# The King–Van Vleck factor from the four levels of a 4s4p configuration

## Problem

I take a model atom with the 4s4p configuration of zinc: one 4s and one 4p electron outside closed shells. Its four levels, counted from a pure $^1S_0$ ground state, are assumed round values, so the results belong to the model and are not data for zinc. I write energies as wavenumbers $E/hc$ and angular momenta in units of $\hbar$.

| Level | Symbol | Assumed energy (cm⁻¹) |
|---|---|---|
| $^3P_0$ | $E_0$ | 32300 |
| $^3P_1$ (lower $J=1$) | $E_-$ | 32497 |
| $^3P_2$ | $E_2$ | 32900 |
| $^1P_1$ (upper $J=1$) | $E_+$ | 46700 |

Each level has an independent, assumed standard uncertainty $\sigma$ = 0.1 cm⁻¹. My premises are these:

- The Hamiltonian is diagonalised within the twelve states of the configuration, which share the same closed shells.
- Its spin-independent part gives the triplet term the energy $\bar E$ and the singlet term the energy $E_s$.
- Its spin-dependent part is $H_{so}=\sum_{i=1,2}\xi(r_i)\,\mathbf l_i\cdot\mathbf s_i$, with one function $\xi$ for both terms.
- The real, normalised radial functions $P_{4s}$ and $P_{4p}$ (with $P=rR$) may differ between the triplet, T, and the singlet, S.

I want to find:

(a) the spin–orbit parameter $\zeta$, the King–Van Vleck factor $\lambda$ and the singlet–triplet mixing angle $\theta$;

(b) the position of $^3P_1$ that $\lambda=1$ would require, given the other three levels;

(c) the uncertainty of $\lambda$, to first order in $\sigma$;

(d) the ratio of the electric-dipole decay rates of the two $J=1$ levels to the ground state.

## Solution

### Radial integrals

I call the 4s orbital $u$ and the 4p orbitals $v_m$. The triplet spin functions are symmetric under exchange and the singlet spin function is antisymmetric, so the orbital parts are

$$\Phi^T_m=\frac{v^T_m(1)u^T(2)-u^T(1)v^T_m(2)}{\sqrt2},\qquad \Phi^S_m=\frac{v^S_m(1)u^S(2)+u^S(1)v^S_m(2)}{\sqrt2}.$$

Singlet and triplet states are orthogonal through their spin parts, whatever the radial functions. With $\mathbf h_i=\xi(r_i)\mathbf l_i$, $\mathbf S=\mathbf s_1+\mathbf s_2$ and $\mathbf d=\mathbf s_1-\mathbf s_2$, I split the interaction as

$$H_{so}=\tfrac12(\mathbf h_1+\mathbf h_2)\cdot\mathbf S+\tfrac12(\mathbf h_1-\mathbf h_2)\cdot\mathbf d .$$

The first part conserves total spin and vanishes on the singlet. The operator $\mathbf d$ is odd under exchange of the spins, so the second part connects singlet with triplet and has no elements within either term.

Each $\mathbf h_i$ annihilates an s orbital and preserves the orbital angular momentum quantum number. Of the four products in an orbital matrix element, the two in which the electrons swap orbitals therefore vanish. The other two are equal and give

$$\langle\Phi^T_{m'}|\mathbf h_1+\mathbf h_2|\Phi^T_m\rangle=\zeta\,\langle m'|\mathbf l|m\rangle,\qquad \langle\Phi^T_{m'}|\mathbf h_1-\mathbf h_2|\Phi^S_m\rangle=\lambda\zeta\,\langle m'|\mathbf l|m\rangle,$$

where $\mathbf l$ acts on the three states $|m\rangle$ with $l=1$, and

$$\zeta=\int_0^\infty\xi\,(P^T_{4p})^2\,dr,\qquad \lambda\zeta=\int_0^\infty P^T_{4s}P^S_{4s}\,dr\int_0^\infty\xi\,P^T_{4p}P^S_{4p}\,dr .$$

The second relation defines $\lambda$, which equals 1 when the two terms have the same radial functions. Reversing the sign of the singlet state reverses $\lambda$, and I use this freedom to take $\lambda\ge0$.

### Energy matrix

Within the triplet, $H_{so}$ acts as $\tfrac12\zeta\,\mathbf l\cdot\mathbf S$, with eigenvalues $\tfrac14\zeta\,[J(J+1)-4]$. These are $-\zeta$, $-\zeta/2$ and $+\zeta/2$ for $J=0,1,2$. The Hamiltonian conserves $J$, and $J=0$ and $J=2$ each occur once, so

$$E_0=\bar E-\zeta,\qquad E_2=\bar E+\tfrac12\zeta .$$

These two levels fix both $\zeta$ and the diagonal energy $E_t=\bar E-\zeta/2$ of the pure $^3P_1$ state:

$$\zeta=\tfrac23(E_2-E_0),\qquad E_t=E_0+\tfrac12\zeta=\tfrac13(2E_0+E_2).\tag{1}$$

For the off-diagonal element I use the states with $J=M=1$. In the basis $|m\rangle|S,M_S\rangle$, with Condon–Shortley phases and the orbital momentum coupled first,

$$|S\rangle=|1\rangle|0,0\rangle,\qquad |T\rangle=\frac{|1\rangle|1,0\rangle-|0\rangle|1,1\rangle}{\sqrt2}.$$

From $|0,0\rangle=(\uparrow\downarrow-\downarrow\uparrow)/\sqrt2$ I get $d_z|0,0\rangle=|1,0\rangle$ and $d_+|0,0\rangle=-\sqrt2\,|1,1\rangle$. With $l_+|1\rangle=0$ and $l_-|1\rangle=\sqrt2\,|0\rangle$,

$$\mathbf l\cdot\mathbf d\,|S\rangle=\left[l_zd_z+\tfrac12(l_+d_-+l_-d_+)\right]|S\rangle=|1\rangle|1,0\rangle-|0\rangle|1,1\rangle=\sqrt2\,|T\rangle .$$

Multiplying by $\lambda\zeta/2$ gives the coupling $V$. In the basis $(|T\rangle,|S\rangle)$ the $J=1$ block is

$$H_{J=1}=\begin{pmatrix}E_t&V\\V&E_s\end{pmatrix},\qquad V=\frac{\lambda\zeta}{\sqrt2}.$$

### Inverting the block

The eigenvalues are $E_-$ and $E_+$, so the characteristic polynomial can be written in two ways:

$$(x-E_t)(x-E_s)-V^2=(x-E_-)(x-E_+).$$

Setting $x=E_t$ removes the unknown $E_s$. With the abbreviations $\delta=E_t-E_-$ and $\Delta=E_+-E_t$, I obtain

$$\tfrac12\lambda^2\zeta^2=(E_t-E_-)(E_+-E_t)=\delta\,\Delta,\qquad \lambda=\frac{\sqrt{2\,\delta\,\Delta}}{\zeta}.\tag{2}$$

A real, nonzero $\lambda$ thus requires $E_-<E_t<E_+$. The trace gives $E_s=E_+-\delta$: the coupling raises the upper level by as much as it depresses the lower one.

I define the mixing angle, with $0\le\theta<\pi/2$, by

$$|-\rangle=\cos\theta\,|T\rangle-\sin\theta\,|S\rangle,\qquad |+\rangle=\sin\theta\,|T\rangle+\cos\theta\,|S\rangle .$$

The first row of the eigenvalue equation reads $\delta\cos\theta=V\sin\theta$ for the lower state and $\Delta\sin\theta=V\cos\theta$ for the upper one. Hence $\tan\theta=\delta/V=V/\Delta$, and the product of these two forms is

$$\tan^2\theta=\frac{\delta}{\Delta}=\frac{E_t-E_-}{E_+-E_t}.\tag{3}$$

I made no expansion in $\zeta$, so (1) to (3) hold at any coupling strength under the four premises.

### (a) Parameters of the model

Equation (1) gives

$$\zeta=\tfrac23\times 600.0\ \mathrm{cm^{-1}}=400.0\ \mathrm{cm^{-1}},\qquad E_t=32500.0\ \mathrm{cm^{-1}}.$$

Then $\delta$ = 3.00 cm⁻¹ and $\Delta$ = 14200.0 cm⁻¹. Both are positive, as (2) requires. The coupling is $V=\sqrt{\delta\Delta}$ = 206.4 cm⁻¹, so

$$\lambda=\sqrt2\times(206.4\ \mathrm{cm^{-1}})\,/\,(400.0\ \mathrm{cm^{-1}})=0.730.$$

Equation (3) gives $\tan^2\theta$ = 2.11 × 10⁻⁴, or $\theta$ = 0.0145 rad. The unmixed singlet lies at $E_s$ = 46697.0 cm⁻¹.

### (b) Common radial functions

Keeping $E_0$, $E_2$ and $E_+$ keeps $\zeta$, $E_t$ and $\Delta$. With $\lambda=1$, equation (2) requires a depression

$$\delta'=\frac{\zeta^2}{2\Delta}=\frac{\delta}{\lambda^2}=5.63\ \mathrm{cm^{-1}}.$$

The $^3P_1$ level would lie at $E_-'=E_t-\delta'$ = 32494.37 cm⁻¹, which is 2.63 cm⁻¹ below the given value. Within my premises, no common set of radial functions reproduces the four given energies.

### (c) Uncertainty

I differentiate $\ln\lambda=\tfrac12\ln(2\delta\Delta/\zeta^2)$ with respect to each level, using (1). The coefficients $c_k=\partial\ln\lambda/\partial E_k$ are

$$c_0=\frac13\left(\frac1\delta-\frac1\Delta\right)+\frac{2}{3\zeta},\qquad c_2=\frac16\left(\frac1\delta-\frac1\Delta\right)-\frac{2}{3\zeta},\qquad c_-=-\frac1{2\delta},\qquad c_+=\frac1{2\Delta}.$$

Their values, in this order, are 0.113 cm, 0.0539 cm, −0.167 cm and 3.52 × 10⁻⁵ cm. For independent errors, to first order,

$$\frac{\sigma_\lambda}{\lambda}=\sigma\sqrt{c_0^2+c_2^2+c_-^2+c_+^2},$$

which is 2.083 %. Keeping just the terms in $1/\delta$ gives $\sqrt{14}\,\sigma/(6\delta)$, or 2.079 %. The precision of $\lambda$ is therefore set by the ratio of $\sigma$ to the depression $\delta$. My result is

$$\lambda=0.730\pm 0.015,$$

which lies 18 standard uncertainties below 1.

How far would the $^3P_1$ level have to move for $\lambda$ to reach 1? The plot shows $\lambda$ from (2) against the depression $\delta$ at fixed $E_0$, $E_2$ and $E_+$, together with $\lambda\pm\sigma_\lambda$ from the terms in $1/\delta$ for $\sigma$ = 0.1 cm⁻¹. The factor grows as $\sqrt\delta$ and reaches 1 only at $\delta'$ = 5.63 cm⁻¹, while at the given $\delta$ = 3.00 cm⁻¹ the whole uncertainty band lies far below 1.

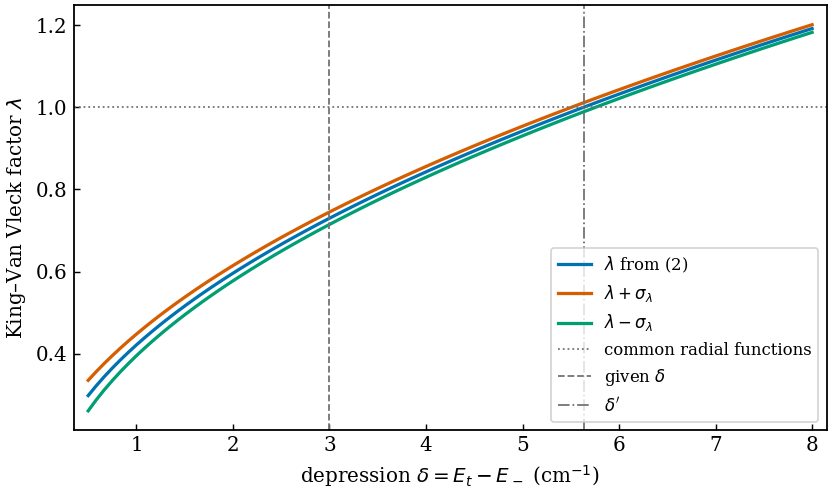

### (d) Decay rates

The spontaneous electric-dipole rate is proportional to the cube of the transition wavenumber and to the squared reduced dipole element, divided by $2J+1$ of the emitting level. Both levels have $J=1$. The dipole operator does not act on spin, so it connects the pure $^1S_0$ ground state with $|S\rangle$ and not with $|T\rangle$. The two amplitudes are then $-\sin\theta$ and $\cos\theta$ times the same reduced element, which cancels in the ratio:

$$\frac{A_-}{A_+}=\left(\frac{E_-}{E_+}\right)^3\tan^2\theta=\left(\frac{E_-}{E_+}\right)^3\frac{\delta}{\Delta}.$$

The cubic factor is 0.337, so $A_-/A_+$ = 7.12 × 10⁻⁵. With $\lambda=1$, and hence with $E_-'$ and $\delta'$ from part (b), the ratio would be 1.34 × 10⁻⁴. Forcing common radial functions on this model would overstate the relative rate of the intercombination line by a factor of 1.88.